# Response of the Riccati bound in Hg$^{79+}$

## The bound

Take a Hermitian matrix with $n\times n$ blocks $h_{ij}$, gap $d=\lambda_{\min}(h_{11})-\lambda_{\max}(h_{22})>0$ and coupling $b=\|h_{12}\|$ (largest singular value). The vectors $(y,Xy)$ form an invariant subspace when $X$ solves the Riccati equation

$$h_{21}+h_{22}X-Xh_{11}-Xh_{12}X=0.$$

By the Davis–Kahan $\tan2\theta$ theorem, the upper $n$ eigenvectors supply a contractive solution, $\|X\|\le1$. It is unique: with the energy zero inside the gap, an eigenvector $(y,z)$ of energy $\varepsilon$ obeys

$$\varepsilon\,(|y|^2-|z|^2)=y^\dagger h_{11}y-z^\dagger h_{22}z>0,$$

so any contractive solution selects the $n$ positive-energy states. Sandwiching the Riccati equation between the leading singular vectors of $X$ gives $d\|X\|\le b(1-\|X\|^2)$, hence

$$\|X\|\le B(t)=\tan\left(\tfrac12\arctan t\right)<1,\qquad t=2b/d.$$

Set $\hbar=m_e=c=1$. A free particle of momentum $p$ has $d=2$, $b=p$ and $\|X\|=p/(1+\sqrt{1+p^2})=B(p)$, saturating the bound.

## The model

Take a fixed point nucleus with $Z$ = 80 and three normalized s Gaussians $g_i\propto e^{-\zeta_ir^2}$ with assumed exponents 0.05, 0.5 and 50. The small-component functions are $\boldsymbol\sigma\cdot\mathbf p\,g_i$. With $a=\zeta_i+\zeta_j$ and fine-structure constant $\alpha$, the overlap, squared-momentum and two potential matrices are

$$S_{ij}=\left(\frac{2\sqrt{\zeta_i\zeta_j}}{a}\right)^{3/2},\qquad K_{ij}=\frac{6\zeta_i\zeta_j}{a}S_{ij},$$

$$V_{ij}=-2Z\alpha\sqrt{\frac a\pi}\,S_{ij},\qquad W_{ij}=\frac{4\zeta_i\zeta_j}{a}V_{ij}.$$

Solve $KC=SCp^2$ with $C^TSC=1$ and $p$ diagonal and positive. The Dirac matrix then has diagonal blocks $1+v$ and $-1+w$ and coupling $p$, where $v=C^TVC$ and $w=p^{-1}C^TWCp^{-1}$.

The Barysz–Sadlej–Snijders (BSS) frame follows from the free-particle rotation by $\theta=\tfrac12\arctan p$. With $E=\sqrt{1+p^2}$,

$$\begin{aligned}h_{11}&=E+\cos\theta\,v\cos\theta+\sin\theta\,w\sin\theta,\\h_{22}&=-E+\sin\theta\,v\sin\theta+\cos\theta\,w\cos\theta,\\h_{12}&=\sin\theta\,w\cos\theta-\cos\theta\,v\sin\theta.\end{aligned}$$

This reference case has $t_0$ = 1.10.

## Question

How do $B$ and $\|X\|$ respond if you (a) halve $Z$, (b) quadruple $\zeta_3$, (c) add a constant potential energy of 0.5, or (d) omit the rotation?

## Reasoning

**(a)** Since $h_{12}\propto Z$, $b$ halves. The gap is concave in $Z$ and positive at $Z=0$, so it keeps more than half its value, and $B$ falls. Holding the diagonal blocks fixed predicts $B(t_0/2)$ and, to first order in $h_{12}$, half of $\|X\|$.

**(b)** Treat the tightest Gaussian as an isolated mode with $p=\sqrt{3\zeta_3}\gg1$. Then $w=2v/3$ and $\theta\approx\pi/4$, so

$$b\approx\tfrac13Z\alpha\sqrt{2\zeta_3/\pi},$$

which gives 1.10 for the reference. Quadrupling $\zeta_3$ doubles this, and at fixed $d$ the bound rises to $B(2t_0)$. The mode's own splitting, about $2p$, also doubles, so $\|X\|$ should change little.

**(c)** Both diagonal blocks shift equally. The shift cancels from $d$ and from the Riccati equation, so the response is zero.

**(d)** Use $g_3$ as a trial function in the upper block and $\boldsymbol\sigma\cdot\mathbf p\,g_1$ in the lower. The variational principle gives

$$d\le2-Z\alpha\sqrt{8/\pi}\left(\sqrt{\zeta_3}-\tfrac23\sqrt{\zeta_1}\right).$$

The right side is −4.45. The gap premise fails, and with it the guarantee $\|X\|<1$.

## Calculation

Diagonalize each $6\times6$ matrix. The upper and lower halves of its three highest eigenvectors form matrices $Y_1$ and $Y_2$, and $X=Y_2Y_1^{-1}$. The model gives, with energies in $m_ec^2$:

| Case | $b$ | $d$ | Predicted $B$ | Calculated $B$ | $\lVert X\rVert$ |
|---|---|---|---|---|---|
| Reference | 1.11 | 2.03 | – | 0.442 | 0.0515 |
| (a) | 0.557 | 2.10 | 0.257 | 0.248 | 0.0253 |
| (b) | 2.20 | 2.03 | 0.644 | 0.640 | 0.0465 |
| (c) | 1.11 | 2.03 | 0.442 | 0.442 | 0.0515 |
| (d) | 12.3 | −4.46 | none | none | 1.008 |

The predicted bounds agree with the calculated ones within a tenth. In (a), $\|X\|$ is multiplied by 0.49, near the predicted half. In (b), $B$ is multiplied by 1.45 but $\|X\|$ by 0.90, so a rising bound need not mean proportionally stronger mixing. In (d), $\|X\|$ exceeds 1: in this basis the BSS rotation opens the gap and makes the solution contractive.

Steps (b) and (d) extend to a continuous change of $\zeta_3$, plotted at fixed $Z$ = 80, $\zeta_1$ = 0.05 and $\zeta_2$ = 0.5. In the BSS frame the bound $B$ climbs toward 1, as the isolated-mode estimate of $b$ with the free-particle gap $d=2$ predicts, while $\|X\|$ stays small. Without the rotation, $\|X\|$ is far larger and passes 1 near the reference value $\zeta_3$ = 50.

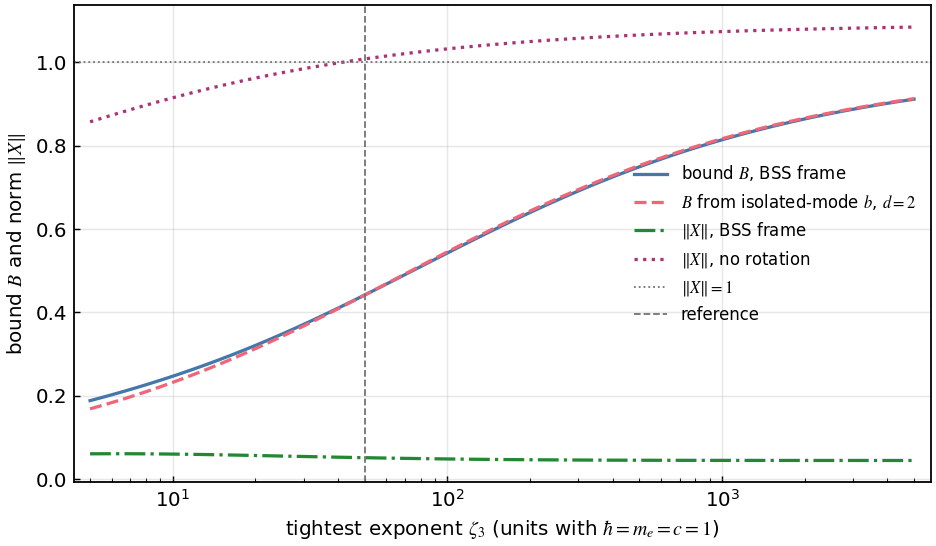

